Dear colleague,

Two opposite dislocations on one glide line of a hexagonal array attract each other with a force inversely proportional to their separation. With overdamped glide, this force makes the square of the separation fall linearly in time, and a finite collapse time follows. The six problems below build that time from the elastic field of one dislocation, add thermal noise, and end with a model of your spherical PS-b-P2VP monolayer.

**Conventions.** The array is a flat, unbounded two-dimensional solid. Stress $\sigma_{ij}$ is force per length, so the Young modulus $Y$ has the unit N/m. Hexagonal symmetry makes linear in-plane elasticity isotropic, and $Y$ together with the two-dimensional Poisson ratio $\nu$ describes it:

$$Y\varepsilon_{xx}=\sigma_{xx}-\nu\sigma_{yy},\qquad Y\varepsilon_{yy}=\sigma_{yy}-\nu\sigma_{xx},\qquad Y\varepsilon_{xy}=(1+\nu)\sigma_{xy},$$

with $\varepsilon_{xy}=\tfrac12(\partial_yu_x+\partial_xu_y)$. The Burgers vector is the change of the displacement $\mathbf u$ along a counterclockwise loop around the core. It lies along $x$, which is also the glide direction, and has length $b$. The mobility $M$ is glide velocity divided by force, with the unit m/(N s).

## Problem 1: the shear stress of one dislocation

A dislocation with Burgers vector $+b\,\hat{\mathbf x}$ sits at the origin. Show that the stress function

$$\chi=-\frac{Yb}{4\pi}\,y\ln r,\qquad r^2=x^2+y^2,$$

describes it, and find the shear stress on its glide line.

**Solution.** Take the stresses from

$$\sigma_{xx}=\partial_y^2\chi,\qquad \sigma_{yy}=\partial_x^2\chi,\qquad \sigma_{xy}=-\partial_x\partial_y\chi .$$

They satisfy $\partial_j\sigma_{ij}=0$ away from the core, because mixed derivatives commute. Differentiation gives

$$\sigma_{xx}=-\frac{Yb}{4\pi}\frac{y(3x^2+y^2)}{r^4},\qquad
\sigma_{yy}=\frac{Yb}{4\pi}\frac{y(x^2-y^2)}{r^4},\qquad
\sigma_{xy}=\frac{Yb}{4\pi}\frac{x(x^2-y^2)}{r^4}.$$

What remains is to find a displacement that produces these stresses and has the right jump. Let $\theta$ be the polar angle and take

$$u_x=\frac{b}{2\pi}\left[\theta+\frac{(1+\nu)xy}{2r^2}\right],$$

$$u_y=-\frac{b}{2\pi}\left[\frac{1-\nu}{2}\ln r+\frac{(1+\nu)(x^2-y^2)}{4r^2}\right].$$

For the first strain component,

$$\partial_xu_x=\frac{b}{4\pi}\,\frac{-2y(x^2+y^2)+(1+\nu)y(y^2-x^2)}{r^4}
=\frac{b}{4\pi}\,\frac{-y(3x^2+y^2)-\nu y(x^2-y^2)}{r^4},$$

which equals $(\sigma_{xx}-\nu\sigma_{yy})/Y$. The other two components follow in the same way:

$$\partial_yu_y=\frac{b}{4\pi}\,\frac{y(x^2-y^2)+\nu y(3x^2+y^2)}{r^4},$$

$$\partial_yu_x+\partial_xu_y=\frac{(1+\nu)b}{2\pi}\,\frac{x(x^2-y^2)}{r^4}.$$

Both agree with the elastic law.

On a counterclockwise loop $\theta$ grows by $2\pi$, while every other term returns to its starting value. Hence $u_x$ grows by $b$ and $u_y$ by zero, as the Burgers vector demands. The net force on a disc around the core is fixed by the change of $\nabla\chi$ along its rim. That gradient is single-valued, so the core carries no net force.

On the glide line $y=0$ the shear stress is

$$\sigma_{xy}(x,0)=\frac{Yb}{4\pi x}.$$

The Poisson ratio has dropped out, so $Y$ is the one elastic constant that the rest of the calculation needs.

## Problem 2: the force between opposite dislocations

Find the glide force that a shear stress $\sigma_{xy}$ from another source exerts on a dislocation. Apply it to a partner with Burgers vector $-b\,\hat{\mathbf x}$ at the position $(x,y)$ relative to the first dislocation. What changes if the two glide lines do not coincide?

**Solution.** Let $\theta$ run from $-\pi$ to $\pi$. The displacement of a $+b$ dislocation then jumps across the negative $x$ axis: the material just above is shifted by $+b$ relative to the material just below. The line behind the dislocation has slipped, and the line ahead has not.

Move the dislocation forward by $\delta x$. A new piece of line of length $\delta x$ slips by $b$. Across it, the lower material pulls the upper with force $-\sigma_{xy}$ per length, and the upper pulls the lower with $+\sigma_{xy}$. The work done on the two faces is therefore $-b\,\sigma_{xy}\,\delta x$, which is the change in interaction energy. The self-energy does not change, since the unbounded solid looks the same from every lattice site. The force is minus the energy change per displacement:

$$F_x=b\,\sigma_{xy}.$$

For the partner, $b$ is replaced by $-b$. With the shear stress of Problem 1,

$$F_x=-A\,\frac{x(x^2-y^2)}{(x^2+y^2)^2},\qquad A=\frac{Yb^2}{4\pi}.$$

The constant $A$ is an energy. The force is minus the $x$ derivative of

$$E(x,y)=A\left[\ln r+\frac{y^2}{r^2}\right]+\text{const}.$$

On a common glide line, $y=0$ and $x=r>0$, so

$$F_x=-\frac{A}{r}=-\frac{Yb^2}{4\pi r}.$$

The partner on the right is pulled to the left. The first dislocation feels the opposite force, $+A/r$, so the pair attracts at every separation that the elastic description covers.

Now let the glide lines be a distance $h>0$ apart. The force at $y=h$ vanishes at $x=h$. For $x>h$ it is negative, and for $0<x<h$ it is positive, so both sides drive the pair towards $x=h$. By mirror symmetry $x=-h$ is a second such resting place. In the noise-free model, a pair that starts with $x>h$ approaches a bound dipole at 45 degrees and does not annihilate by glide. The collapse time below therefore has a common glide line as a premise, and you should check this in your micrographs before you compare times.

## Problem 3: the collapse time

Both dislocations glide with mobility $M$ and without inertia or noise. They start a distance $r_0$ apart and annihilate at once when the separation reaches the core contact distance $r_c<r_0$. Find the time this takes.

**Solution.** Let $x_1$ and $x_2=x_1+r$ be the positions. Velocity is mobility times force:

$$\dot x_1=+\frac{MA}{r},\qquad \dot x_2=-\frac{MA}{r}.$$

Both partners move, so the separation closes at twice the speed of either one:

$$\dot r=\dot x_2-\dot x_1=-\frac{2MA}{r}=-\frac{MYb^2}{2\pi r}.$$

Separate the variables and integrate from $r_0$ down to $r_c$:

$$t_c=\int_{r_c}^{r_0}\frac{2\pi r}{MYb^2}\,dr .$$

The result is

$$\boxed{\,t_c=\frac{\pi\,(r_0^2-r_c^2)}{M\,Y\,b^2}\,}$$

The units agree: $MYb^2$ has the unit (m/(N s))(N/m)(m²) = m²/s, that of a diffusion coefficient.

The premises are an isolated pair on one glide line, linear elasticity down to $r_c$, a mobility that depends neither on separation nor on force, and instant annihilation at contact.

## Problem 4: what a sequence of images would show

Find the separation as a function of time. At what time has the pair covered half of its initial distance, if $r_c<r_0/2$? How does the collapse time change if the two mobilities are $M_1$ and $M_2$?

**Solution.** Multiply the closing law by $2r$:

$$\frac{d(r^2)}{dt}=-\frac{MYb^2}{\pi},\qquad r(t)=\sqrt{r_0^2-\frac{MYb^2}{\pi}\,t}\quad\text{for } 0\le t\le t_c .$$

A plot of $r^2$ against time is a straight line. Its slope yields the product $MYb^2$. To extract $M$ you need a separate value of $Y$, since the slope does not distinguish a stiff array with sluggish dislocations from a soft array with mobile ones.

Setting $r=r_0/2$ gives

$$t_{1/2}=\frac{3\pi r_0^2}{4MYb^2},\qquad \frac{t_{1/2}}{t_c}=\frac{3}{4}\,\frac{r_0^2}{r_0^2-r_c^2}.$$

At least three quarters of the lifetime is thus spent on the first half of the distance. If images are taken at equal intervals, most of them show the pair while it is still wide apart.

With unequal mobilities, $\dot x_1=M_1A/r$ and $\dot x_2=-M_2A/r$. The sum $M_1+M_2$ takes the place of $2M$:

$$t_c=\frac{2\pi(r_0^2-r_c^2)}{(M_1+M_2)\,Y\,b^2}.$$

If one partner is pinned, $M_2=0$ and $M_1=M$, and the collapse takes twice as long as with two free partners. The point of contact shifts as well. The combination $M_2x_1+M_1x_2$ stays constant, so the more mobile partner travels farther.

## Problem 5: thermal noise

At temperature $T$ each dislocation also diffuses along the glide line, with the coefficient $Mk_BT$ given by the Einstein relation. The two noises are independent. Find the mean time $\tau(r_0)$ to first contact. Place a reflecting wall at separation $R$ and let $R$ grow without bound.

**Solution.** Write $\Theta=k_BT$. In a short time $\delta t$ the separation changes by $\delta r$, with

$$\langle\delta r\rangle=-\frac{2MA}{r}\,\delta t,\qquad \langle\delta r^2\rangle=4M\Theta\,\delta t .$$

The variance is the sum of two single variances $2M\Theta\,\delta t$. The mean remaining time obeys $\tau(r)=\delta t+\langle\tau(r+\delta r)\rangle$. Expanding to first order in $\delta t$ gives

$$2M\Theta\,\tau''-\frac{2MA}{r}\,\tau'=-1,\qquad \tau(r_c)=0,\qquad \tau'(R)=0 .$$

This is a linear first-order equation for $\tau'$. With $p=A/\Theta\neq1$, its solution that vanishes at the wall is

$$\tau'(r)=\frac{r-R^{1-p}\,r^{p}}{2M\Theta(p-1)} .$$

Integrate from $r_c$ to $r_0$:

$$\tau(r_0)=\frac{1}{2M\Theta(p-1)}\left[\frac{r_0^2-r_c^2}{2}-R^{1-p}\,\frac{r_0^{p+1}-r_c^{p+1}}{p+1}\right].$$

For $p>1$ the second term vanishes as $R\to\infty$, and

$$\tau(r_0)=\frac{r_0^2-r_c^2}{4M(A-k_BT)}=\frac{t_c}{1-k_BT/A},\qquad A=\frac{Yb^2}{4\pi}>k_BT .$$

Noise lengthens the mean collapse time by a factor that does not depend on the initial separation. The formula returns to $t_c$ as $k_BT/A\to0$. As $k_BT$ approaches $A$ from below, the mean time diverges: rare excursions to large separation then dominate the average.

The same noise changes the slope discussed in Problem 4. For many pairs prepared at one separation $r$, the initial rate of change of the average of $r^2$ is

$$\frac{2r\langle\delta r\rangle+\langle\delta r^2\rangle}{\delta t}=-4M(A-k_BT).$$

An averaged plot therefore measures $M(A-k_BT)$, and this is the combination that sets the mean collapse time.

## Problem 6: a spherical PS-b-P2VP monolayer

Treat a monolayer of spherical domains as a hexagonal array of points, one at each sphere centre. The layer is annealed at 450 K. A pair of opposite dislocations on one glide line starts 300 nm apart. How long does it live, how much does noise matter, and which pairs collapse during an anneal of 7200 s?

**Solution.** The parameters below are assumed, so the times belong to this model and are not measured properties of PS-b-P2VP.

- The assumed centre-to-centre spacing is 30 nm. The Burgers vector is taken as one spacing, so $b$ has the same value.
- The assumed two-dimensional Young modulus is $Y$ = 0.001 N/m.
- The assumed glide mobility is $M$ = 100 m/(N s) for each dislocation.
- The assumed core contact distance is $r_c$ = 60 nm.

**Energy scale.** The interaction constant is $A=Yb^2/(4\pi)$ = 7.16 × 10⁻²⁰ J, and the thermal energy is $k_BT$ = 6.21 × 10⁻²¹ J. Their ratio $A/k_BT$ is 11.5. It exceeds 1, so the mean time of Problem 5 is finite.

**Force and speed.** At the initial separation the attraction is $A/r_0$ = 2.39 × 10⁻¹³ N. The gap then closes at $2MA/r_0$ = 0.0477 nm/s. Just before contact the rate is $2MA/r_c$ = 0.239 nm/s.

**Collapse time.** Without noise,

$$t_c=\frac{\pi(r_0^2-r_c^2)}{MYb^2}$$

gives 3020 s, or 50.3 minutes. The noise factor $1/(1-k_BT/A)$ is 1.09, which raises the mean to 3300 s.

The core distance enters through $r_c^2/r_0^2$, here 4 percent. Setting $r_c=0$ would lengthen the computed time by 4.17 percent. For this pair, an uncertain mobility enters the answer far more directly: $t_c$ is inversely proportional to $M$, so half the mobility means twice the time.

**Other separations.** The same parameters give:

| Initial separation (nm) | $t_c$ without noise (s) | Mean time with noise (s) |
|---|---|---|
| 150 | 660 | 722 |
| 300 | 3020 | 3300 |
| 600 | 1.24 × 10⁴ | 1.36 × 10⁴ |

Doubling the separation lengthens the life by more than a factor of four, because the fixed $r_c^2$ is subtracted from both squares.

**Reach of the anneal.** Solve the collapse law for the initial separation that is used up in the anneal time $t_a$:

$$r_{\max}=\sqrt{r_c^2+\frac{MYb^2t_a}{\pi}} .$$

This is 458 nm, or 15.3 lattice spacings. In the noise-free model, isolated pairs on a common glide line collapse within the anneal if they start closer than this, and wider pairs survive it. With noise there is no sharp limit. The separation whose mean collapse time equals $t_a$ is

$$r_{\rm mean}=\sqrt{r_c^2+4M(A-k_BT)\,t_a},$$

which is 438 nm.

The collapse time, without noise and as the mean with noise, is plotted against the initial separation for $b$ = 30 nm, $Y$ = 0.001 N/m, $M$ = 100 m/(N s), $r_c$ = 60 nm and $T$ = 450 K. Both curves steepen as the separation grows, and the horizontal line marks the anneal time of 7200 s. The mean time with noise lies above the noise-free time and therefore meets this line at a smaller separation.

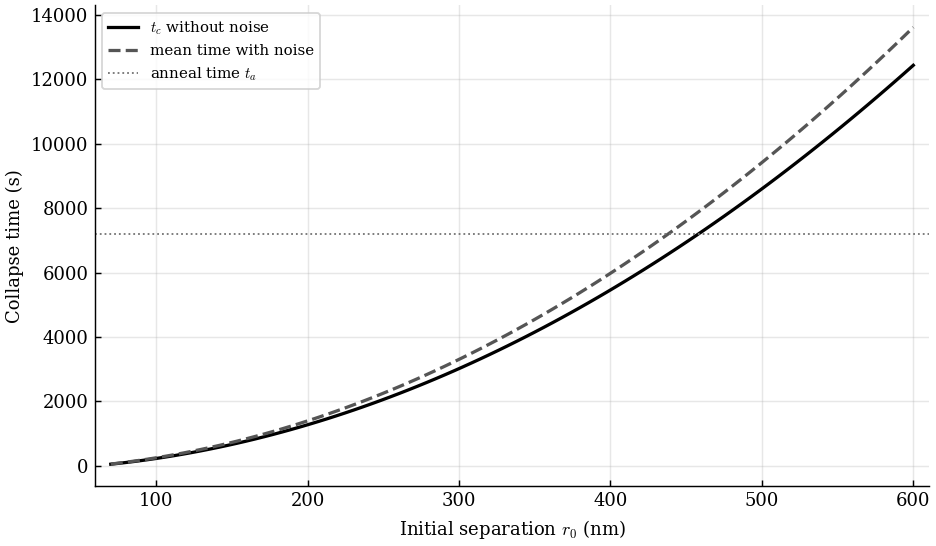

To replace the assumed mobility by your own, follow isolated pairs on common glide lines and average $r^2$ over pairs prepared at one separation. The initial downward slope $S$ of that average gives $4M(A-k_BT)=S$, and the mean collapse time becomes

$$\tau=\frac{r_0^2-r_c^2}{S}.$$

In this form neither $Y$ nor $M$ has to be known separately: one slope, the starting separation and the contact distance determine the mean life of the pair.